# Alloy nucleation rate on a mask from silicon and germanium adatoms

Selective epitaxy of SiGe requires that few nuclei form on the dielectric mask. This page derives the rate at which mixed Si–Ge nuclei form there, and then relates that rate to the supplies of the two elements.

## Conventions and premises

The index $s$ stands for Si or Ge. The adatom density $n_s$ is a number per mask area, $D_s$ is the surface diffusion coefficient, and $N_0$ is the density of adsorption sites. The nucleation rate $J$ counts new stable clusters per area and time. The critical size $i$ is the largest size at which clusters still dissociate, so a cluster of $i+1$ atoms is stable.

The premises are:

1. The mask is uniform, and adatoms and clusters are dilute on its sites.
2. The critical size $i$ is the same for every composition. Clusters of $i\ge 2$ atoms are immobile and in equilibrium with the adatoms.
3. A critical cluster has one shape, with $g_i$ placements per adsorption site. Placements are counted as distinct sets of occupied sites.
4. Forming the cluster from isolated adatoms releases an energy $\varepsilon_s>0$ per atom of species $s$, whichever cluster site the atom takes and whatever its neighbours are. Vibrational factors do not change on binding.
5. Attachment of species $s$ to clusters of density $n_c$ proceeds at the rate $\sigma D_s n_s n_c$ per area, with one dimensionless capture number $\sigma$ for both species and all compositions.

The binding factor of species $s$ is

$$b_s=e^{\varepsilon_s/k_BT}.$$

A bond model shows when premise 4 holds. Let a mixed bond have the arithmetic mean of the two pure bond energies $V_{\rm SiSi}$ and $V_{\rm GeGe}$. Each atom then contributes $V_{ss}/2$ per bond. If every cluster site has the same number $m$ of bonds, then $\varepsilon_s=mV_{ss}/2$. A dimer meets this condition with $m=1$.

## Step 1: density of one composition

Give an empty site the statistical weight 1 and a site with an isolated adatom the weight $z_s$. This activity contains the adsorption energy, the vibrational factor and the chemical potential. To leading order in the activities, the probability that a site holds an isolated adatom is $z_s$, so

$$n_s=N_0z_s .$$

Now choose one placement of the cluster and put Ge on $k$ particular sites and Si on the other $i-k$. By premise 4 the weight of this arrangement is

$$z_{\rm Si}^{\,i-k}z_{\rm Ge}^{\,k}\,
e^{[(i-k)\varepsilon_{\rm Si}+k\varepsilon_{\rm Ge}]/k_BT}
=(b_{\rm Si}z_{\rm Si})^{i-k}(b_{\rm Ge}z_{\rm Ge})^{k}.$$

There are $g_iN_0$ placements per area and $\binom{i}{k}$ ways to choose the Ge sites. Substituting $z_s=n_s/N_0$ gives the density of critical clusters with $k$ Ge atoms:

$$n_{i,k}=g_iN_0\binom{i}{k}
\left(\frac{b_{\rm Si}n_{\rm Si}}{N_0}\right)^{i-k}
\left(\frac{b_{\rm Ge}n_{\rm Ge}}{N_0}\right)^{k}.$$

## Step 2: sum over compositions

The binomial theorem sums $k$ from 0 to $i$:

$$n_i=\sum_{k=0}^{i}n_{i,k}
=g_iN_0^{1-i}\,(b_{\rm Si}n_{\rm Si}+b_{\rm Ge}n_{\rm Ge})^i .$$

The power $i$ comes from the equivalence of the cluster sites. If site $j$ had its own factors $b_s^{(j)}$, each site would still be filled independently, and the sum would be the product $\prod_j\big(b_{\rm Si}^{(j)}n_{\rm Si}+b_{\rm Ge}^{(j)}n_{\rm Ge}\big)$. Equal factors on all sites turn this product into the power.

## Step 3: capture of one more adatom

A critical cluster becomes stable when it captures either species. By premise 5 the rate is

$$J=\sum_{k=0}^{i}\sigma(D_{\rm Si}n_{\rm Si}+D_{\rm Ge}n_{\rm Ge})\,n_{i,k}.$$

The bracket does not depend on $k$ and leaves the sum. With Step 2,

$$\boxed{J=\sigma g_iN_0^{1-i}
(D_{\rm Si}n_{\rm Si}+D_{\rm Ge}n_{\rm Ge})
(b_{\rm Si}n_{\rm Si}+b_{\rm Ge}n_{\rm Ge})^i}$$

The first bracket describes transport to the cluster, and the second describes the population of critical clusters. Mobility and binding therefore weight the two species differently.

**The case $i=1$.** Here the critical cluster is a mobile adatom, with $b_s=1$ and $g_1=1$. Two adatoms meet with the sum of their diffusion coefficients, and pairs of like atoms carry a factor $1/2$ against double counting. With the same $\sigma$ for these encounters,

$$J_1=\sigma\left[D_{\rm Si}n_{\rm Si}^2+(D_{\rm Si}+D_{\rm Ge})n_{\rm Si}n_{\rm Ge}+D_{\rm Ge}n_{\rm Ge}^2\right]
=\sigma(D_{\rm Si}n_{\rm Si}+D_{\rm Ge}n_{\rm Ge})(n_{\rm Si}+n_{\rm Ge}),$$

which is the boxed form at $i=1$.

## Step 4: composition of the nuclei

Define the Ge shares of the two brackets:

$$y=\frac{b_{\rm Ge}n_{\rm Ge}}{b_{\rm Si}n_{\rm Si}+b_{\rm Ge}n_{\rm Ge}},\qquad
w=\frac{D_{\rm Ge}n_{\rm Ge}}{D_{\rm Si}n_{\rm Si}+D_{\rm Ge}n_{\rm Ge}} .$$

Dividing $n_{i,k}$ by $n_i$ gives the binomial distribution $\binom{i}{k}y^k(1-y)^{i-k}$, whose mean is $iy$. The captured atom is Ge with probability $w$. The mean Ge fraction of a newly stable cluster is therefore

$$\bar x_{\rm nuc}=\frac{iy+w}{i+1}.$$

## Step 5: from adatom densities to supplies

Let $F_s$ be the number of adatoms of species $s$ that decomposing silane or germane delivers per mask area and time. Add the premise that desorption, with mean residence time $\tau_s$, is the loss that sets the adatom density. The steady balance $F_s-n_s/\tau_s=0$ gives

$$n_s=F_s\tau_s .$$

Write $F_{\rm Ge}=xF$ and $F_{\rm Si}=(1-x)F$, and keep $D_s$, $\tau_s$ and $b_s$ independent of $x$. Let $J_{\rm Si}$ be the rate for pure silicon at the same total supply $F$. The common factors cancel in the ratio:

$$\frac{J}{J_{\rm Si}}=(1-x+xA)(1-x+xB)^i,\qquad
A=\frac{D_{\rm Ge}\tau_{\rm Ge}}{D_{\rm Si}\tau_{\rm Si}},\quad
B=\frac{b_{\rm Ge}\tau_{\rm Ge}}{b_{\rm Si}\tau_{\rm Si}} .$$

Its slope at $x=0$ is $A-1+i(B-1)$. If $A<1$ and $B<1$, both factors are positive and fall with $x$, so replacing Si supply by Ge supply lowers the nucleation rate.

Adding Ge while the Si supply stays fixed is a different experiment. Each bracket of the boxed formula then gains a positive term, and $J$ rises. A statement about the effect of germane on selectivity must therefore name the supply that is held constant.

At fixed composition both adatom densities are proportional to $F$, so $J\propto F^{\,i+1}$. The alloy reaches the nucleation rate of pure silicon when its total supply is larger by the factor $(J/J_{\rm Si})^{-1/(i+1)}$, where the ratio is taken at equal supply.

## Step 6: temperature dependence at fixed supplies

Let the residence time and the diffusion coefficient be

$$\tau_s=\nu^{-1}e^{E_{a,s}/k_BT},\qquad
D_s=\frac{\nu}{4N_0}e^{-E_{d,s}/k_BT}.$$

Here $\nu$ is an attempt frequency, $E_{a,s}$ the desorption energy and $E_{d,s}$ the diffusion barrier. The sites form a square lattice of spacing $a=N_0^{-1/2}$, and $\nu e^{-E_{d,s}/k_BT}$ is the total hop rate. Independent hops give a mean square displacement of $a^2$ times the number of hops. Equating it to $4D_st$ gives the stated $D_s$.

Differentiating $\ln J$ with respect to $1/k_BT$ at fixed $F_s$, $\sigma$ and $\nu$ weights the energies by the shares from Step 4:

$$E_J=(1-w)(E_{a,\rm Si}-E_{d,\rm Si})+w(E_{a,\rm Ge}-E_{d,\rm Ge})
+i\left[(1-y)(E_{a,\rm Si}+\varepsilon_{\rm Si})+y(E_{a,\rm Ge}+\varepsilon_{\rm Ge})\right].$$

A positive $E_J$ means that heating lowers the nucleation rate at fixed supplies.

## Numerical illustration

Take SiGe with 10 percent Ge, grown from silane and germane beside an SiO₂ mask at 700 °C. The model assumes that the adatom supply to the mask has the same Ge fraction as the film. It also assumes $i=2$, so the critical cluster is a dimer. On a square lattice there are two nearest-neighbour pairs per site, hence $g_2=2$.

All surface parameters are assumed. The common ones are $F$ = 10¹⁴ cm⁻² s⁻¹, $N_0$ = 10¹⁵ cm⁻², $\nu$ = 10¹³ s⁻¹ and $\sigma$ = 3. The others depend on the species:

| Assumed energy | Si | Ge |
|---|---:|---:|
| Desorption energy $E_a$ (eV) | 1.4 | 1.3 |
| Diffusion barrier $E_d$ (eV) | 0.6 | 0.55 |
| Binding energy per atom $\varepsilon$ (eV) | 0.3 | 0.25 |

The formulas above then give:

| Derived quantity | Si | Ge |
|---|---:|---:|
| Residence time $\tau$ (s) | 1.78 × 10⁻⁶ | 5.40 × 10⁻⁷ |
| Diffusion coefficient $D$ (cm²/s) | 1.95 × 10⁻⁶ | 3.54 × 10⁻⁶ |
| Binding factor $b$ | 35.8 | 19.7 |
| Adatom density $n$ (cm⁻²) | 1.60 × 10⁸ | 5.40 × 10⁶ |

For $i=2$ the boxed result reads

$$J=\frac{2\sigma}{N_0}(D_{\rm Si}n_{\rm Si}+D_{\rm Ge}n_{\rm Ge})(b_{\rm Si}n_{\rm Si}+b_{\rm Ge}n_{\rm Ge})^2 .$$

It gives $J$ = 6.79 × 10⁷ cm⁻² s⁻¹, against 8.46 × 10⁷ cm⁻² s⁻¹ for pure silicon at the same total supply.

Three conditions can be checked within the model:

- Adatoms occupy a fraction 1.7 × 10⁻⁷ of the sites, which meets the dilute condition.
- The formation of stable trimers consumes a fraction 2.0 × 10⁻⁶ of the supply, so it does not disturb the desorption balance.
- Dimers form at the rate $J_1$ of Step 3, and in equilibrium they dissociate at that same rate. Growth to trimers proceeds at the rate $J$. The ratio is $J/J_1=n_{i=2}/(n_{\rm Si}+n_{\rm Ge})$ = 4.1 × 10⁻⁴, so growth hardly drains the dimer population.

The comparison factors are $A$ = 0.551 and $B$ = 0.167, both below 1. They give $J/J_{\rm Si}$ = 0.803. The total supply could be raised by a factor 1.08 before the alloy nucleated as fast as pure silicon. If the same Ge fraction were instead reached by adding Ge to an unchanged Si supply, the rate would rise by a factor 1.10.

The Ge fraction $x$ of the supply is varied in the plot, which shows the nucleation rate relative to pure silicon for $i=2$ at 700 °C, with the assumed energies held fixed. At fixed total supply the rate falls as $x$ grows, whereas at fixed Si supply the added Ge makes it rise.

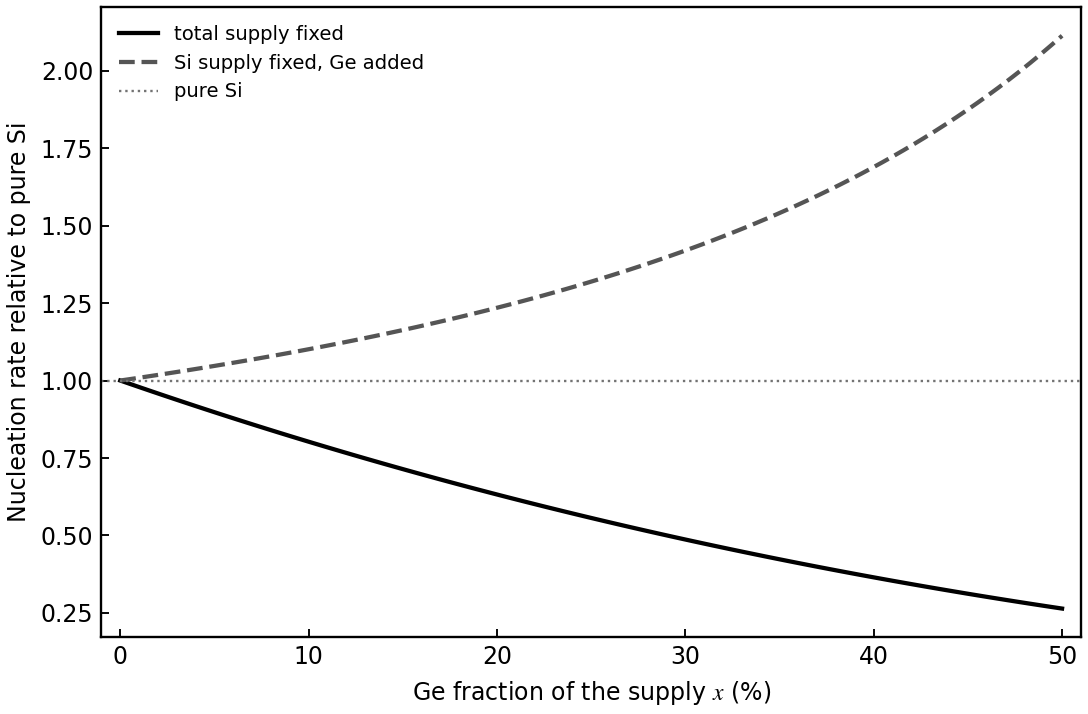

The newly stable trimers contain on average 3.14 percent Ge, less than the supply. The temperature coefficient is $E_J$ = 4.19 eV, so heating at fixed supplies lowers the rate.

These numbers belong to the model with its assumed energies. **For that model, replacing 10 percent of the silicon supply by germanium changes the nucleation rate on the mask by the factor 0.803.**